# Thermophoretic levitation diameter: which conductivity enters

## Statement

A sphere of diameter $d$ and density $\rho_p$ is at rest in the gas above an upward-facing hot wafer. The $z$ axis points upward, so $T'=dT/dz<0$. The gas has pressure $p$, local temperature $T$ and molecular mass $m$. In the free-molecular regime it exerts the Waldmann force

$$F_z=-\frac{8}{15}\,\frac{d^2\kappa_{\rm tr}}{\bar c}\,T',\qquad \bar c=\sqrt{\frac{8k_BT}{\pi m}}, \tag{1}$$

where $\bar c$ is the mean molecular speed and $\kappa_{\rm tr}$ is the **translational** part of the thermal conductivity. This force balances the weight at

$$d_*=\frac{16\,\kappa_{\rm tr}\,|T'|}{5\pi\,\bar c\,\rho_p\,g}. \tag{2}$$

Smaller spheres are lifted and larger ones sink. At fixed $T$ and $T'$, the diameter $d_*$ is independent of pressure.

The premises are these:

- The gas is steady, at rest and at uniform pressure. The forces counted on the sphere are its weight and the molecular impacts.
- Collisions relax the gas toward local equilibrium in a time $\tau$, the same for all velocities and internal states. They are binary, so $\tau\propto1/p$ at fixed $T$.
- The mean free path $\lambda=\bar c\tau$ satisfies $\lambda\gg d$ and $\lambda|T'|/T\ll1$. The sphere lies many mean free paths from any wall.
- A fixed fraction $\sigma$ of the incident molecules is re-emitted diffusely at a uniform surface temperature. The rest reflect specularly.

## Setting

The carrier gas is helium, with $m=$ 4.0026 amu, at $p=$ 100 Pa, $T=$ 600 K and $|T'|=$ 15 K/mm, and $g=$ 9.81 m/s². Its conductivity is assumed to be $\kappa_{\rm tr}=$ 0.25 W/(m K). The germanium particles are modelled as spheres of assumed density 5300 kg/m³. All diameters below belong to this model. The mean speed is $\bar c=$ 1782 m/s.

A second, molecular carrier is called the *rotor gas*. It is a model gas of classical linear rotors, assumed to have the same $m$ and $\tau$ as helium. Its internal heat capacity per molecule is $C_{\rm int}=k_B$, whereas helium has $C_{\rm int}=0$.

## A wrong attempt

**The following argument is wrong, and so is its answer for the rotor gas.**

**Line 1.** The heat flux from the wafer is $q=\kappa|T'|$, with total conductivity $\kappa=\kappa_{\rm tr}+\kappa_{\rm int}$. For the rotor gas, Eq. (7) below gives $\kappa=\tfrac75\kappa_{\rm tr}=$ 0.350 W/(m K).

**Line 2.** In a monatomic gas the force is $8d^2q/(15\bar c)$. Since the heat flux drives the force, the same expression is taken for the molecular gas:

$$F_{\rm w}=\frac{8}{15}\,\frac{d^2\kappa\,|T'|}{\bar c}\qquad\text{(wrong)}.$$

**Line 3.** Equating this to the weight $\pi d^3\rho_pg/6$ gives

$$d_{\rm w}=\frac{16\,\kappa\,|T'|}{5\pi\,\bar c\,\rho_p\,g}\qquad\text{(wrong)},$$

which is 57.7 µm in the rotor gas.

## The symptom

Helium and the rotor gas have the same molecular mass and, by Eq. (4) below, the same velocity distribution. A sphere in either gas is struck at the same rate by molecules carrying the same momenta. Specular reflection then gives the same force in both. Yet the attempt makes the force in the rotor gas larger by the factor $7/5$.

Adding further internal modes at fixed $m$ and $\tau$ would raise $F_{\rm w}$ without bound while leaving every impact unchanged. The attempt therefore violates the momentum balance.

A dimensional check does not expose the slip, because $\kappa$ and $\kappa_{\rm tr}$ have the same unit. Neither does a check in helium, where they are equal.

## The faulty line

Line 2 is at fault. Line 1 states the energy flux correctly, and Line 3 follows from Line 2. The flux $\kappa_{\rm int}|T'|$ arises because rising molecules carry more internal energy than descending ones. A molecule's momentum $m\mathbf v$ does not depend on that energy, so this part of the flux must be left out of the force.

## Mended derivation

### Distribution

Let $\varepsilon$ be the internal energy of a molecule, $\langle\varepsilon\rangle$ its equilibrium mean, $v_0=\sqrt{2k_BT/m}$ and $s=v/v_0$. The local equilibrium distribution is

$$f_0=f_M\,\frac{e^{-\varepsilon/k_BT}}{Z(T)},\qquad f_M=\frac{n\,e^{-s^2}}{\pi^{3/2}v_0^3},\qquad n=\frac{p}{k_BT},$$

with $Z$ the internal partition function. To first order in $T'$ the kinetic equation is $v_z\,\partial f_0/\partial z=-(f-f_0)/\tau$. Differentiating $f_0$ at constant pressure gives

$$f=f_0\left[1-\tau v_z\frac{T'}{T}\left(s^2-\frac52+\frac{\varepsilon-\langle\varepsilon\rangle}{k_BT}\right)\right]. \tag{3}$$

Summing over internal states removes the last term. The velocity distribution is thus

$$f_{\rm tr}=f_M\left[1-\tau v_z\frac{T'}{T}\left(s^2-\frac52\right)\right], \tag{4}$$

whatever the value of $C_{\rm int}$.

The angular average of $v_z^2$ is $v^2/3$, so the required moments are

$$\int v^j v_z f_{\rm tr}\,d^3v=-n\tau v_0^{\,j+2}\,\frac{T'}{T}\,J_j, \tag{5}$$

$$J_j=\frac{4}{3\sqrt\pi}\int_0^\infty s^{j+4}\left(s^2-\frac52\right)e^{-s^2}ds=\frac{j}{3\sqrt\pi}\,\Gamma\!\left(\frac{j+5}{2}\right).$$

Hence $J_0=0$, $J_1=2/(3\sqrt\pi)$ and $J_2=5/4$. The first value says that the net flux of molecules vanishes.

### Energy flux

The flux of translational energy is $m/2$ times the moment with $j=2$. The flux of internal energy follows from Eq. (3), with $J_0=0$ and the canonical relation $\langle(\varepsilon-\langle\varepsilon\rangle)^2\rangle=k_BT^2C_{\rm int}$. Dividing each flux by $-T'$ gives

$$\kappa_{\rm tr}=\frac52\,\frac{k_B\,p\tau}{m},\qquad \kappa_{\rm int}=\frac{C_{\rm int}\,p\tau}{m}, \tag{6}$$

and therefore

$$\frac{\kappa}{\kappa_{\rm tr}}=1+\frac{2C_{\rm int}}{5k_B}. \tag{7}$$

### Force

Because $\lambda\gg d$, the incident molecules follow the undisturbed distribution. Those with velocity near $\mathbf v$ strike the sphere at the rate $(\pi d^2/4)\,v f_{\rm tr}\,d^3v$. Their angle of incidence $\vartheta$, measured from the surface normal, has the weight $2\sin\vartheta\cos\vartheta\,d\vartheta$ between $0$ and $\pi/2$. Momentum transfers perpendicular to $\mathbf v$ cancel by symmetry.

A specular reflection transfers $2mv\cos^2\vartheta$ along $\mathbf v$, which averages to $mv$. A diffusely re-emitted molecule delivers $mv$ on arrival and leaves with a mean normal momentum $P$ that is uniform over the surface. Its recoil along $\mathbf v$ is $P\cos\vartheta$, which averages to $2P/3$. Thus

$$F_z=\frac{\pi d^2}{4}\int\left(mv+\frac23\sigma P\right)v_z f_{\rm tr}\,d^3v.$$

The term in $P$ vanishes because $J_0=0$, so the force is independent of $\sigma$. Equation (5) with $j=1$, together with $mnv_0^2=2p$, leaves

$$F_z=-\frac{\sqrt\pi}{3}\,d^2\,p\tau\,v_0\,\frac{T'}{T}.$$

Equation (6) gives $p\tau=4\kappa_{\rm tr}T/(5v_0^2)$. Substituting this and $v_0=\sqrt\pi\,\bar c/2$ yields Eq. (1).

### Balance

The ratio of force to weight is

$$\frac{F_z}{\pi d^3\rho_pg/6}=\frac{16\,\kappa_{\rm tr}|T'|}{5\pi\,\bar c\,\rho_p\,g\,d}=\frac{d_*}{d}.$$

This proves Eq. (2) and shows that the net force points upward for $d<d_*$. At fixed $T$, both $p\tau$ and $\bar c$ are independent of pressure. At fixed $T'$ as well, so is $d_*$.

## Size of the error

In the helium setting, Eq. (2) gives $d_*=$ **41.2 µm**, and the rotor gas has the same value. Equation (6) gives $\lambda=$ 0.858 mm, so $\lambda/d_*=$ 20.8 and $\lambda|T'|/T=$ 0.0214. Since $\lambda\propto1/p$, the two inequalities in the premises become 2.1 Pa $\ll p\ll$ 2100 Pa.

By Eq. (7), the relative error of the attempt is

$$\frac{d_{\rm w}-d_*}{d_*}=\frac{\kappa_{\rm int}}{\kappa_{\rm tr}}=\frac{2C_{\rm int}}{5k_B}.$$

**In pure helium the error is zero**, because $C_{\rm int}=0$. It appears when a uniform mole fraction $x$ of the helium is replaced by the rotor gas. The two species share $m$ and $\tau$, so their contributions add to give $C_{\rm int}=xk_B$, with $\kappa_{\rm tr}$ unchanged.

Compared with the correct $d_*$, which stays at 41.2 µm for every $x$, the wrong $d_{\rm w}$ rises linearly from that value in helium to 57.7 µm in the pure rotor gas. Both are plotted at fixed $T=$ 600 K, $|T'|=$ 15 K/mm and $\kappa_{\rm tr}=$ 0.25 W/(m K). Spheres with diameters between the two lines sink, although the attempt predicts that they are lifted.

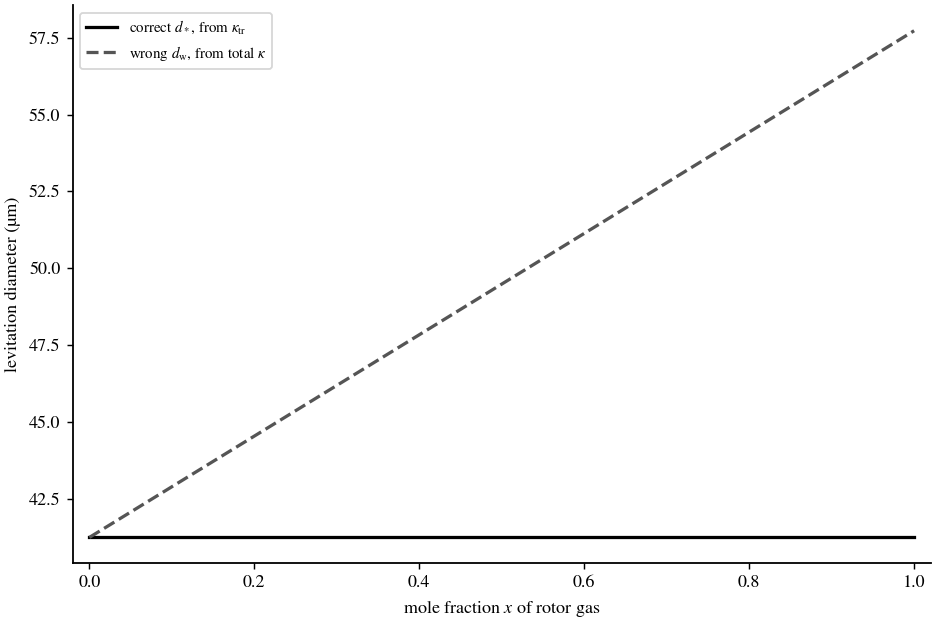

| Carrier | Correct $d_*$ (µm) | Wrong-formula $d_{\rm w}$ (µm) | Error (%) |
|---|---|---|---|
| Helium | 41.2 | 41.2 | 0 |
| Mixture, $x=$ 0.1 | 41.2 | 42.9 | 4.0 |
| Mixture, $x=$ 0.5 | 41.2 | 49.5 | 20 |
| Rotor gas | 41.2 | 57.7 | 40 |

In the pure rotor gas the attempt overstates the levitated mass by the factor $(7/5)^3=$ 2.74. It predicts lift for spheres between 41.2 and 57.7 µm, although they sink. A sphere of diameter $d_{\rm w}$ has $5/7$ of its weight supported, and from rest it starts toward the wafer with acceleration $2g/7=$ 2.80 m/s².